Time-dependent variational Monte Carlo: equations of motion and error

1. Premises and claims

I take a self-adjoint, time-independent Hamiltonian H and a family of unnormalised trial states Ψ(x; θ), where x is the configuration and θ is a finite list of complex parameters θ_k. I assume that Ψ lies in the domain of H, that Ψ and HΨ are holomorphic in θ as square-integrable functions, and that Ψ ≠ 0 for almost every x. A star means complex conjugation, a dagger the conjugate transpose and a dot the time derivative. Inner products are antilinear in the first slot. I write N = ⟨Ψ|Ψ⟩, ψ = Ψ/√N and ∂_k = ∂/∂θ_k.

The logarithmic derivatives and the local energy are O_k = (∂_kΨ)/Ψ and E_L = (HΨ)/Ψ. For a function A(x) I put ⟨A⟩ = ∫|ψ|²A dx and ΔA = A − ⟨A⟩. The energy is E = ⟨E_L⟩, and I define

S_kl = ⟨O_k* O_l⟩ − ⟨O_k*⟩⟨O_l⟩,
F_k = ⟨O_k* E_L⟩ − ⟨O_k*⟩⟨E_L⟩,
Var(H) = ⟨|ΔE_L|²⟩ = ‖Hψ‖² − E².   (1)

All three are covariances under |ψ|², so samples of that density estimate them without knowledge of N. The matrix S is Hermitian, and v†Sv = ⟨|Σ v_k ΔO_k|²⟩ ≥ 0 for any complex vector v. I work on a time interval on which the parameter path exists and S is positive definite.

I measure the distance between two states by the Fubini-Study angle,

dist(f₁, f₂) = arccos[ |⟨f₁|f₂⟩| / (‖f₁‖ ‖f₂‖) ],   (2)

which lies between 0 and π/2 and is independent of norms and phases. The normalised Schrödinger state is φ(t) = exp(−iHt/ħ)φ(0), and the state error is γ(t) = dist(φ(t), ψ(t)). I want to derive the equation of motion and energy conservation,

iħ S θ̇ = F,   (3)

dE/dt = 0,   (4)

and to show that the residual rate r ≥ 0, given by

ħ²r² = Var(H) − F†S⁻¹F,   (5)

bounds the growth of the error:

γ(t) ≤ γ(0) + ∫₀ᵗ r(t′) dt′.   (6)

2. First derivation: the smallest angle per step

In this route I compare a short Schrödinger step with a short step inside the family, and choose the parameter velocity that makes the angle between them smallest.

I first need the angle between two vectors ψ + δb₁ + o(δ) and ψ + δb₂ + o(δ) for small δ > 0. Its sine is the norm of the part of the second vector orthogonal to the first, divided by the norm of the second. Subtracting the first vector from the second leaves that orthogonal part unchanged, and the difference is δ(b₂ − b₁) + o(δ). As δ → 0 the projector orthogonal to the first vector tends to Q = 1 − |ψ⟩⟨ψ|, and the norms tend to 1. The angle is therefore δ‖Q(b₂ − b₁)‖ + o(δ).

A Schrödinger step of duration δ has b₁ = −iHψ/ħ. For the step θ → θ + δv I divide the new trial state by the old √N. Holomorphy excludes a term in v*, so b₂ = Σ v_k O_k ψ. The projected vectors are

τ_k = Q O_k ψ = ΔO_k ψ,   w = QHψ = (H − E)ψ = ΔE_L ψ.

By (1), their inner products are ⟨τ_k|τ_l⟩ = S_kl, ⟨τ_k|w⟩ = F_k and ⟨w|w⟩ = Var(H). The angle opened in one step is then δR(v) + o(δ), with

R(v)² = ‖Σ v_k τ_k + iw/ħ‖²
      = v†Sv + (i/ħ)(v†F − F†v) + Var(H)/ħ².   (7)

To complete the square I put v₀ = −(i/ħ)S⁻¹F. Since S is Hermitian,

(v − v₀)†S(v − v₀) = v†Sv + (i/ħ)(v†F − F†v) + F†S⁻¹F/ħ².

Subtracting this from (7) gives

R(v)² = (v − v₀)†S(v − v₀) + [Var(H) − F†S⁻¹F]/ħ².   (8)

Because S is positive definite, the unique minimum is at v = v₀. Setting θ̇ = v₀ gives (3). The minimum value is r² of (5), and it is non-negative because (7) is a squared norm.

Multiplying the vector in (7) by iħ gives a form that I use for the wavepacket:

ħ²R(v)² = ⟨ |iħ Σ v_k ΔO_k − ΔE_L|² ⟩.   (9)

Thus the numbers iħθ̇_k are the coefficients of a least-squares fit of the local energy by the functions O_k and a constant. The fit accounts for the part F†S⁻¹F of the variance, and ħ²r² is the mean square of the remainder.

For the energy I expand the Rayleigh quotient of ψ + δb₂. Its first-order change is 2δ Re⟨b₂|(H − E)ψ⟩. Since w is orthogonal to ψ, I may replace b₂ by Qb₂, and so

dE/dt = 2 Re(v†F).   (10)

At v = v₀ I have v₀†F = (i/ħ)F†S⁻¹F. The quadratic form is real, so this number is purely imaginary, and (4) follows.

For the error I use the triangle inequality of the Fubini-Study metric. With U = exp(−iHδ/ħ),

γ(t + δ) = dist(Uφ(t), ψ(t + δ))
         ≤ dist(Uφ(t), Uψ(t)) + dist(Uψ(t), ψ(t + δ)).

The unitary U preserves (2), so the first term is γ(t). The second is the one-step angle δR(θ̇) + o(δ). Hence the upper right derivative of γ is at most R(θ̇). Both γ and R are continuous in time, so the monotonicity theorem for Dini derivatives makes γ − ∫R dt non-increasing. With θ̇ = v₀ this is (6).

Neither the triangle argument nor (10) required the velocity to be optimal. Suppose that sampled estimates of S and F produce a continuously differentiable path with θ̇ = v₀ + ε. Then (8) and (10) give

γ(t) ≤ γ(0) + ∫₀ᵗ √(r² + ε†Sε) dt′,   dE/dt = 2 Re(ε†F),   (11)

where S, F and r are the true averages along that path. A velocity error thus adds to the residual in quadrature and enters the energy drift linearly.

3. Second derivation: stationary action and the overlap equation

I start again from (1) and use no result of section 2. My principle is now that ∫L dt is stationary under variations of the path with fixed end points, where

L = (iħ/2N) (⟨Ψ|dΨ/dt⟩ − ⟨dΨ/dt|Ψ⟩) − E.   (12)

This L is real. Multiplying Ψ by a nonzero factor λ(t) adds the total derivative −ħ d(arg λ)/dt, so norm and phase do not affect the variational equations.

I treat θ and θ* as independent variables and introduce K = ln N. By holomorphy the ket depends on θ and the bra on θ*. Differentiating N and E = ⟨Ψ|HΨ⟩/N gives

∂K/∂θ_l = ⟨Ψ|∂_lΨ⟩/N = ⟨O_l⟩,

∂²K/∂θ_k*∂θ_l = ⟨∂_kΨ|∂_lΨ⟩/N − ⟨∂_kΨ|Ψ⟩⟨Ψ|∂_lΨ⟩/N² = S_kl,

∂E/∂θ_k* = ⟨∂_kΨ|HΨ⟩/N − E⟨∂_kΨ|Ψ⟩/N = F_k.   (13)

So S is the mixed Hessian of ln N, and F is the gradient of the energy. The Lagrangian becomes

L = (iħ/2) Σ_l (θ̇_l ∂K/∂θ_l − θ̇_l* ∂K/∂θ_l*) − E.

With the symmetric matrix G_kl = ∂²K/∂θ_k*∂θ_l*, the two sides of the Euler-Lagrange equation for θ_k* are

∂L/∂θ_k* = (iħ/2) Σ_l (S_kl θ̇_l − G_kl θ̇_l*) − F_k,

d/dt (∂L/∂θ̇_k*) = −(iħ/2) Σ_l (S_kl θ̇_l + G_kl θ̇_l*).

When I equate them, the terms in G cancel and those in S add to iħ Σ_l S_kl θ̇_l = F_k. This is (3). The equation for θ_k is its complex conjugate, because L is real.

For static H the Lagrangian has no explicit time dependence, so Noether's theorem conserves

J = Σ_k (θ̇_k ∂L/∂θ̇_k + θ̇_k* ∂L/∂θ̇_k*) − L.

The first term of (12) is homogeneous of degree one in the velocities. By Euler's theorem the sum in J reproduces that term, which then cancels against the same term in L. What remains is J = E, and this proves (4).

To find the error I work out which differential equation the variational state obeys. I put χ = exp(iα)ψ with a real phase α(t). Since d(ln √N)/dt = Re Σ θ̇_k⟨O_k⟩,

dχ/dt = [ i dα/dt + i Im Σ θ̇_k⟨O_k⟩ + Σ θ̇_k ΔO_k ] χ.

I choose dα/dt = −E/ħ − Im Σ θ̇_k⟨O_k⟩. With Hχ = E_L χ this gives a Schrödinger equation with a source,

iħ dχ/dt = Hχ + ξ,   ξ = (iħ Σ θ̇_k ΔO_k − ΔE_L) χ.   (14)

The bracket in ξ has zero mean, so ⟨χ|ξ⟩ = 0. Inserting iħθ̇ = S⁻¹F from (3), I find

‖ξ‖² = (S⁻¹F)†S(S⁻¹F) − 2 Re[(S⁻¹F)†F] + Var(H)
     = Var(H) − F†S⁻¹F.

The source therefore has norm ħr, with r as in (5).

Next I follow the overlap C = ⟨φ|χ⟩, whose modulus is cos γ. Because H is self-adjoint, its contributions from the bra and the ket cancel, leaving iħ dC/dt = ⟨φ|ξ⟩. Since ξ is orthogonal to χ, I may replace φ here by its part orthogonal to χ, which has norm sin γ. The Cauchy-Schwarz inequality then gives |dC/dt| ≤ r sin γ, and

|d(cos²γ)/dt| = 2 |Re(C* dC/dt)| ≤ 2r cos γ sin γ.

Wherever 0 < γ < π/2 I can divide by 2 cos γ sin γ and obtain

|dγ/dt| ≤ r.   (15)

It remains to deal with the end values of γ. If γ(t) ≤ γ(0), then (6) holds already. Otherwise let t₁ be the last time before t at which γ equals γ(0), and t₂ the first later time at which it equals γ(t). Between these times γ lies strictly between 0 and π/2. Integrating (15) from t₁ to t₂, and then extending the integral of r ≥ 0 to the whole interval, proves (6).

The bound carries over to probabilities. The operator |χ⟩⟨χ| − |φ⟩⟨φ| has trace zero and, on a plane containing both states, determinant −sin²γ. Its eigenvalues there are ±sin γ. The probability of any measurement outcome therefore differs between the two states by at most sin γ, and hence by at most the right side of (6).

4. Both routes for a Gaussian packet in a model of the N₂ vibration

I describe the stretch by one coordinate x on the whole real line, measured from the potential minimum, with no rotation:

H = −(ħ²/2μ) d²/dx² + V(x),   V = D[1 − exp(−ax)]².

Each atom has a mass of 14 amu, so μ = 7 amu. I assume the model parameters D = 10 eV and a = 2.7 Å⁻¹, and all numbers below belong to this model. The harmonic frequency ω = a√(2D/μ) corresponds to ħω = 0.295 eV and a period of 14.0 fs.

The trial state is Ψ = exp(θ₁x + θ₂x²) with Re θ₂ < 0, so O₁ = x and O₂ = x². I introduce four real variables q, p, σ > 0 and κ through

θ₂ = −1/(4σ²) + iκ/(2ħσ),   θ₁ = ip/ħ − 2qθ₂.   (16)

With y = x − q, the state is proportional to exp(θ₂y² + ipy/ħ), and |ψ|² is a normal density with mean q and variance σ². Its moments give S₁₁ = σ², S₁₂ = S₂₁ = 2qσ² and S₂₂ = 4q²σ² + 2σ⁴. The determinant is 2σ⁶, so S is positive definite.

For the first route I need the fit (9) of

E_L = −(ħ²/2μ)[(ip/ħ + 2θ₂y)² + 2θ₂] + V

by 1, x and x². The kinetic part is quadratic and leaves no remainder. I expand V in the Hermite polynomials He_n(y/σ), which obey ⟨He_m He_n⟩ = n! δ_mn. With V_n = ⟨dⁿV/dxⁿ⟩, n integrations by parts give ⟨V He_n⟩ = σⁿV_n, so

V = Σ_n (σⁿV_n/n!) He_n(y/σ).

The fit keeps the terms n ≤ 2. Up to a constant it equals c₁y + c₂y², with

c₁ = V₁ − 2iħpθ₂/μ,   c₂ = V₂/2 − 2ħ²θ₂²/μ.

Comparing powers of x, and taking the variances of the fit and of the remainder, I get

iħθ̇₁ = c₁ − 2qc₂,   iħθ̇₂ = c₂,   (17)

F†S⁻¹F = σ²|c₁|² + 2σ⁴|c₂|²,   ħ²r² = Σ_(n≥3) σ²ⁿV_n²/n!.   (18)

For a quadratic potential r vanishes, and by (6) a packet that starts on the Schrödinger state stays on it.

For the second route I insert the packet into (12). Its phase is Φ = py/ħ + κy²/(2ħσ), so up to a total derivative

L = −ħ⟨∂Φ/∂t⟩ − E = p dq/dt + κ dσ/dt − E,

E = (p² + κ²)/(2μ) + ħ²/(8μσ²) + V₀.

The pairs (q, p) and (σ, κ) are thus canonical. Differentiating the Gaussian average gives ∂V₀/∂q = V₁ and ∂V₀/∂σ = σV₂, so Hamilton's equations read

dq/dt = p/μ,   dp/dt = −V₁,
dσ/dt = κ/μ,   dκ/dt = ħ²/(4μσ³) − σV₂.   (19)

Differentiating (16) and inserting (19) returns (17), so the two routes give the same motion.

For the Morse potential I put z = a²σ², u₁ = ⟨exp(−ax)⟩ = exp(−aq + z/2) and u₂ = ⟨exp(−2ax)⟩ = exp(−2aq + 2z). Then V₀ = D(1 − 2u₁ + u₂), and V_n = D(−a)ⁿ(2ⁿu₂ − 2u₁) for n ≥ 1. With g(s) = exp(s) − 1 − s − s²/2, the series in (18) sums to

ħ²r² = D²[u₂² g(4z) − 4u₁u₂ g(2z) + 4u₁² g(z)].   (20)

I first apply this to a packet at rest. A fixed point of (19) needs p = κ = 0 and V₁ = 0, which gives aq = 3z/2 and u₁ = u₂ = exp(−z). The width equation then becomes z exp(−z/2) = z₀, with z₀ = ħω/(4D). Its smaller root gives σ = 0.0319 Å and q = 0.00411 Å. Here F = 0 and r is constant, with ħr = √Var(H) = 15.6 meV. For φ(0) = ψ, the bound (6) reads γ ≤ rt.

The error itself follows from cos γ = |Σ_n P_n exp(−iE_n t/ħ)|. Here P_n is the weight of the packet in the nth Morse level, of energy E_n = ħω[(n + ½) − z₀(n + ½)²]. I compute the weights by diagonalising H on a sinc-function grid of 40 points with spacing 0.0180 Å, starting at x = −0.270 Å. I keep the ten lowest levels, which leaves out a weight below 10⁻⁶. The angles, in radians, are:

t = 0.5 fs:  γ = 0.0116,  rt = 0.0118
t = 1.0 fs:  γ = 0.0217,  rt = 0.0237
t = 2.0 fs:  γ = 0.0335,  rt = 0.0473
t = 10.0 fs:  γ = 0.0160,  rt = 0.237

Each line obeys (6). The weight outside the ground state is 1 − P₀ = 3.13 × 10⁻⁴, and the modulus of the overlap is at least P₀ − (1 − P₀). Hence γ ≤ arccos(2P₀ − 1) = 0.0354 at every time. The bound rt passes this value at 1.50 fs and keeps growing, so a large ∫r dt does not imply a large error.

Time t runs along the horizontal axis of the figure, where I compare the error γ with the bound rt for the packet at rest, with σ = 0.0319 Å and ħr = 15.6 meV held fixed. The bound is nearly tight at first, but γ then bends away, stays below 0.0354 rad and falls again. Beyond 1.50 fs the constant arccos(2P₀ − 1) is the better of the two bounds.

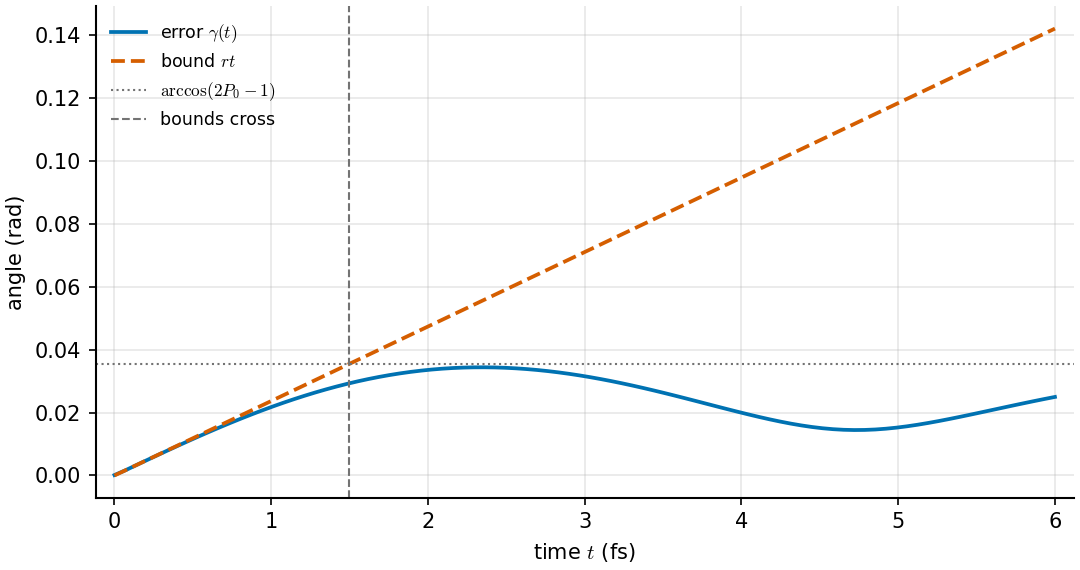

For a moving packet I keep this width and κ = 0, shift the centre outward by 0.05 Å, and set p/μ = 1000 m/s. At the starting instant (18) and (20) give √Var(H) = 218 meV and ħr = 11.3 meV. By (7), frozen parameters would open an angle at the rate √Var(H)/ħ, so moving them according to (17) lowers the initial rate by a factor of 19.3. As a check I advance the Schrödinger state on the grid, and the parameters by (17), through one step δ = 0.002 fs. The angle between the results gives ħγ/δ = 11.3 meV, in agreement with ħr.

5. What each route assumes

Both routes rest on section 1: a static self-adjoint H, trial states in its domain, holomorphic parameters and an invertible S. The domain condition makes Var(H) finite, and with it r. Both treat the averages in (1) as known; for a path driven by estimates, (11) takes the place of (4) and (6).

The first route assumes a rule that is local in time: each velocity minimises the angle opened in the next instant. It uses first derivatives of Ψ, the unitarity of the Schrödinger step and the triangle inequality. Holomorphy enters by making the step linear in a freely chosen complex v, so that the factor −i in v₀ is an allowed direction of motion. Energy conservation is obtained from that factor through (10). The error bound with R in place of r needs no optimality, and (8) shows that r is the least rate available in the family.

The second route assumes that the action (12) is stationary over a whole path. It uses second derivatives of ln N, and holomorphy enters in (13), where it identifies the mixed Hessian with S and the energy gradient with F. Energy conservation needs no holomorphy here, since it follows from an L that is linear in the velocities and has no explicit time dependence. The error bound uses self-adjointness, the orthogonality of ξ to χ and the Cauchy-Schwarz inequality. This route gives the two-sided inequality (15), but it makes no comparison with other velocities.

To see that the agreement depends on holomorphy, I restrict the packet to one real parameter q, with σ fixed and p = κ = 0. The state and its local energy are then real, so F is real, the middle term of (7) vanishes for real v, and the first route gives dq/dt = 0 at every q. In the second route L reduces to −E(q), and stationarity demands V₁ = 0. For a displaced packet with V₁ ≠ 0, the first principle then leaves the packet standing, while the second has no solution.